# Coupling between distant wires: comments on the screening law

**The law.** Two long parallel thin wires lie at heights $h_1$ and $h_2$ above a grounded plane, in a uniform dielectric of permittivity $\varepsilon$. Their horizontal separation is $s$. As $s\to\infty$ with everything else fixed, their coupling capacitance per length obeys

$$K\;\to\;\frac{C_1C_2\,h_1h_2}{\pi\varepsilon s^2}. \tag{1}$$

If a second grounded plane lies parallel to the first at distance $b$, with both wires between the planes, $K$ decays as $e^{-\pi s/b}$ instead.

**On "coupling capacitance".** Let $q_i$ be the charge per length on wire $i$ and $V_i$ its potential relative to the grounded plane. Then

$$V_i=\sum_j P_{ij}q_j,\qquad q_i=\sum_j c_{ij}V_j,\qquad c=P^{-1}.$$

The coupling is $K=-c_{12}$: the charge drawn onto grounded wire 2, with reversed sign, per volt on wire 1. Inverting the symmetric two-by-two matrix gives

$$K=\frac{P_{12}}{P_{11}P_{22}-P_{12}^2}. \tag{2}$$

**On "isolated".** $C_i$ is the capacitance per length of wire $i$ to the grounded plane with the other wire removed. The plane stays. Setting the other wire's charge to zero and ignoring its surface gives $C_i=1/P_{ii}$ in the model below, so (2) becomes

$$K=\frac{C_1C_2P_{12}}{1-C_1C_2P_{12}^2}. \tag{3}$$

The two capacitances in (1) come from this inversion, and the geometry of the separation sits in $P_{12}$ alone.

## The smallest model: one charge function per wire

**On the choice of unknowns.** Give each wire a circular cross-section of radius $a_i$, smaller than $h_i$, with the axis at height $h_i$. Let the surface charge be uniform around the circumference, so that one number $q_i$ describes each wire. Define $V_i$ as the potential averaged around the circumference. This model has two unknowns, and its matrix $P$ follows in closed form.

**On the self term.** A uniform ring of charge $q$ per length has the potential $-(q/2\pi\varepsilon)\ln a$ on its own surface, up to a constant that the image cancels. The image ring carries $-q$ and lies $2h$ below. Outside itself it acts like a line charge on its axis. Its potential is harmonic throughout the region occupied by the real wire, so its average around the circumference equals its value on the axis. Hence

$$P_{ii}=\frac{L_i}{2\pi\varepsilon},\qquad L_i=\ln\frac{2h_i}{a_i},\qquad C_i=\frac{2\pi\varepsilon}{L_i}.$$

**On the mutual term.** The same mean-value theorem, used once for each wire, replaces both rings by their axes. The direct distance squared is $s^2+(h_1-h_2)^2$, and the distance squared to the image is $s^2+(h_1+h_2)^2$. Therefore

$$P_{12}=\frac{1}{4\pi\varepsilon}\ln\frac{s^2+(h_1+h_2)^2}{s^2+(h_1-h_2)^2}
=\frac{1}{2\pi\varepsilon}\,\operatorname{artanh}\frac{2h_1h_2}{s^2+h_1^2+h_2^2}. \tag{4}$$

The second form uses $\ln(N/D)=2\operatorname{artanh}[(N-D)/(N+D)]$. The radii have dropped out of $P_{12}$ for non-overlapping wires. Equations (2) and (4) solve the model at every such separation.

**On the limit.** For large $s$, expansion of (4) gives

$$P_{12}=\frac{h_1h_2}{\pi\varepsilon s^2}\left[1-\frac{h_1^2+h_2^2}{s^2}+O(s^{-4})\right].$$

The denominator of (3) differs from 1 by a term of order $s^{-4}$. It leaves the bracket unchanged to the order shown:

$$K=\frac{C_1C_2h_1h_2}{\pi\varepsilon s^2}\left[1-\frac{h_1^2+h_2^2}{s^2}+O(s^{-4})\right]. \tag{5}$$

The model thus reproduces (1), including its prefactor, and supplies the first correction.

**On the two heights.** Wire 1 and its image form a line dipole of moment $2q_1h_1$ per length. At horizontal distance $s$ and height $y$, its leading potential is $q_1h_1y/(\pi\varepsilon s^2)$. One factor of height measures the strength of the source dipole. The other appears because the receiving wire samples a potential that vanishes on the plane and grows in proportion to $y$.

**On a floating wire.** If wire 2 is uncharged and floating, $q_2=0$ and

$$\frac{V_2}{V_1}=\frac{P_{12}}{P_{11}}\;\to\;\frac{C_1h_1h_2}{\pi\varepsilon s^2}.$$

This voltage ratio contains one capacitance. The charge induced on a grounded wire contains two.

## Numbers for two metal lines in oxide

**On the inputs.** Take two Al lines with axes 10 µm apart and 1 µm above the substrate. The lines are treated as conductors, so no material property of Al enters. The substrate is modelled as a grounded conducting plane. The oxide is a uniform model dielectric filling the space above it, with an assumed relative permittivity of 4. Each line is represented by a round wire of assumed radius 0.1 µm. The numerical results belong to this model.

The isolated capacitance is 74.3 pF/m for each wire. The matrix inversion gives $K=$ 0.486 pF/m, while (1) gives 0.496 pF/m. The inversion lies below the limiting law by 1.94 %. The first correction in (5) predicts a reduction of 2 %.

With wire 2 floating and uncharged, each volt on wire 1 raises it by 6.55 mV.

## The second plane

**On the origin of the exponential.** Put the planes at $y=0$ and $y=b$. Away from the source, a potential that vanishes on both planes and decays sideways is a sum of terms $\sin(n\pi y/b)\,e^{-n\pi|x|/b}$ with $n=1,2,\dots$. The jump in the horizontal field at a unit line charge fixes the coefficients, so the mutual term becomes

$$P_{12}^{(b)}=\frac{1}{\pi\varepsilon}\sum_{n=1}^{\infty}\frac1n
\sin\frac{n\pi h_1}{b}\,\sin\frac{n\pi h_2}{b}\,e^{-n\pi s/b}.$$

With $\alpha_i=\pi h_i/b$, the series sums to

$$P_{12}^{(b)}=\frac{1}{2\pi\varepsilon}\operatorname{artanh}
\frac{\sin\alpha_1\sin\alpha_2}{\cosh(\pi s/b)-\cos\alpha_1\cos\alpha_2}. \tag{6}$$

**On the new isolated capacitances.** The second plane also changes the self terms. Let the observation point approach the source in (6), remove the logarithm of their distance, and average the remaining harmonic part over the circumference. The result is

$$C_i^{(b)}=\frac{2\pi\varepsilon}{L_i^{(b)}},\qquad
L_i^{(b)}=\ln\!\left[\frac{2b}{\pi a_i}\sin\frac{\pi h_i}{b}\right].$$

Since $\sin x<x$ for $x>0$, $L_i^{(b)}<L_i$, and the second plane raises each isolated capacitance.

**On the prefactor.** The slowest mode, $n=1$, controls the large-separation limit. Equation (3), with the new self and mutual terms, gives

$$K^{(b)}\;\to\;\frac{C_1^{(b)}C_2^{(b)}}{\pi\varepsilon}
\sin\frac{\pi h_1}{b}\,\sin\frac{\pi h_2}{b}\;e^{-\pi s/b}. \tag{7}$$

Both sines are positive because the wires lie between the planes. The first mode is therefore present for every allowed pair of heights.

**On the order of limits.** For fixed $s$, letting $b\to\infty$ turns (6) into (4), because $\cosh x-1\to x^2/2$ and $\sin x\to x$. For fixed $b$, letting $s\to\infty$ gives (7). Since $L_i^{(b)}\to L_i$ as $b\to\infty$, taking $b\to\infty$ first and $s\to\infty$ afterwards gives the inverse-square law (1).

**On the comparison.** Place the second plane at an assumed distance $b=$ 4 µm from the first, and write $s_0$ for the separation used above. The model values and their limiting laws, all in pF/m, are:

| Separation | One plane, model | One plane, law (1) | Two planes, model | Two planes, law (7) |
|---|---:|---:|---:|---:|
| $s_0$ | 0.486 | 0.496 | 0.0103 | 0.0103 |
| $2s_0$ | 0.123 | 0.124 | 4.01 × 10⁻⁶ | 4.01 × 10⁻⁶ |
| $4s_0$ | 0.0310 | 0.0310 | 6.05 × 10⁻¹³ | 6.05 × 10⁻¹³ |

At $s_0$, the second plane divides the model coupling by 47.0. Doubling $s$ divides law (1) by 4, whereas it divides law (7) by $e^{\pi s/b}$, a factor that itself grows with the starting separation.

The separation $s$ is varied in the plot of $K$ on logarithmic axes, with both wires held at height 1 µm, radius 0.1 µm, relative permittivity 4 and, for the two-plane curves, $b=$ 4 µm. With one plane the model approaches the straight line of law (1) from below; with two planes it approaches law (7) from above and falls ever more steeply.

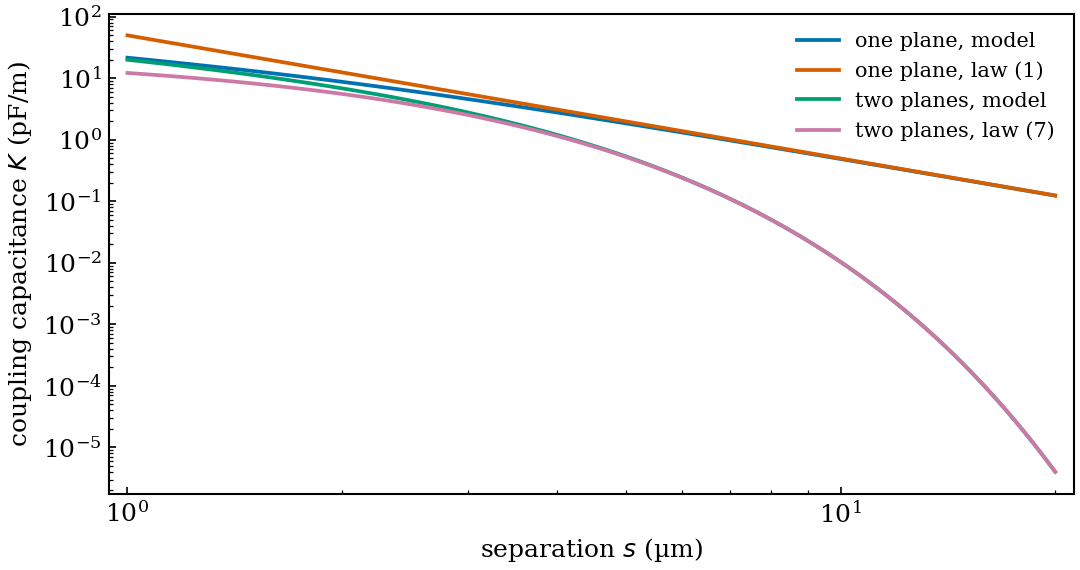

## From the model to the general statement

**On charge that is not uniform.** A conducting wire has the same potential at every surface point, so its charge redistributes around the circumference. To include this, allow any fixed cross-section above one plane. Let $C_i$ be its true isolated capacitance per length, and let $\bar y_i$ be the mean height of its isolated surface charge, weighted by charge.

Hold wire 1 at $V_1$ and ground wire 2. To leading order, $q_1=C_1V_1$. Adding the dipole potentials of all charge elements on wire 1 gives, near wire 2,

$$\phi_1=\frac{q_1\bar y_1\,y}{\pi\varepsilon s^2}+O(s^{-3}).$$

The charge induced on wire 2 must produce the potential $-\phi_1$ on its surface. Compare it with the charge density $\sigma_2$ that wire 2 carries when isolated at potential $V_2$. With $d\ell$ an element of the cross-section's perimeter, Green's reciprocity theorem gives

$$q_2V_2=-\oint\sigma_2\phi_1\,d\ell
=-\frac{q_1\bar y_1}{\pi\varepsilon s^2}\,C_2V_2\bar y_2+O(s^{-3}).$$

Dividing by $-V_1V_2$ yields

$$K\;\to\;\frac{C_1C_2\,\bar y_1\bar y_2}{\pi\varepsilon s^2}. \tag{8}$$

**On "thin".** If the surface of wire $i$ lies within a distance $a_i$ of its axis, then $|\bar y_i-h_i|\le a_i$. Thus $\bar y_i/h_i\to1$ as $a_i/h_i\to0$, and (8) becomes (1). Thinness replaces the charge-weighted height by the axis height. Large separation supplies the inverse square.

**On the round conductor.** For a round wire, the isolated exterior potential is that of a line charge at height $d=\sqrt{h^2-a^2}$ and its opposite image. The wire's circle is an equipotential of this pair, with

$$C=\frac{2\pi\varepsilon}{\operatorname{arcosh}(h/a)},\qquad \bar y=d.$$

For the assumed radius, $\bar y=$ 0.995 µm. Equation (8) then gives a limiting-law coupling of 0.492 pF/m at $s_0$. The uniform-charge model's value from (1) is larger by 0.841 %. This difference comes from the charge distribution around each wire and remains in the ratio of the two limiting laws at every $s$. The correction in (5) comes from finite separation and vanishes as $s\to\infty$.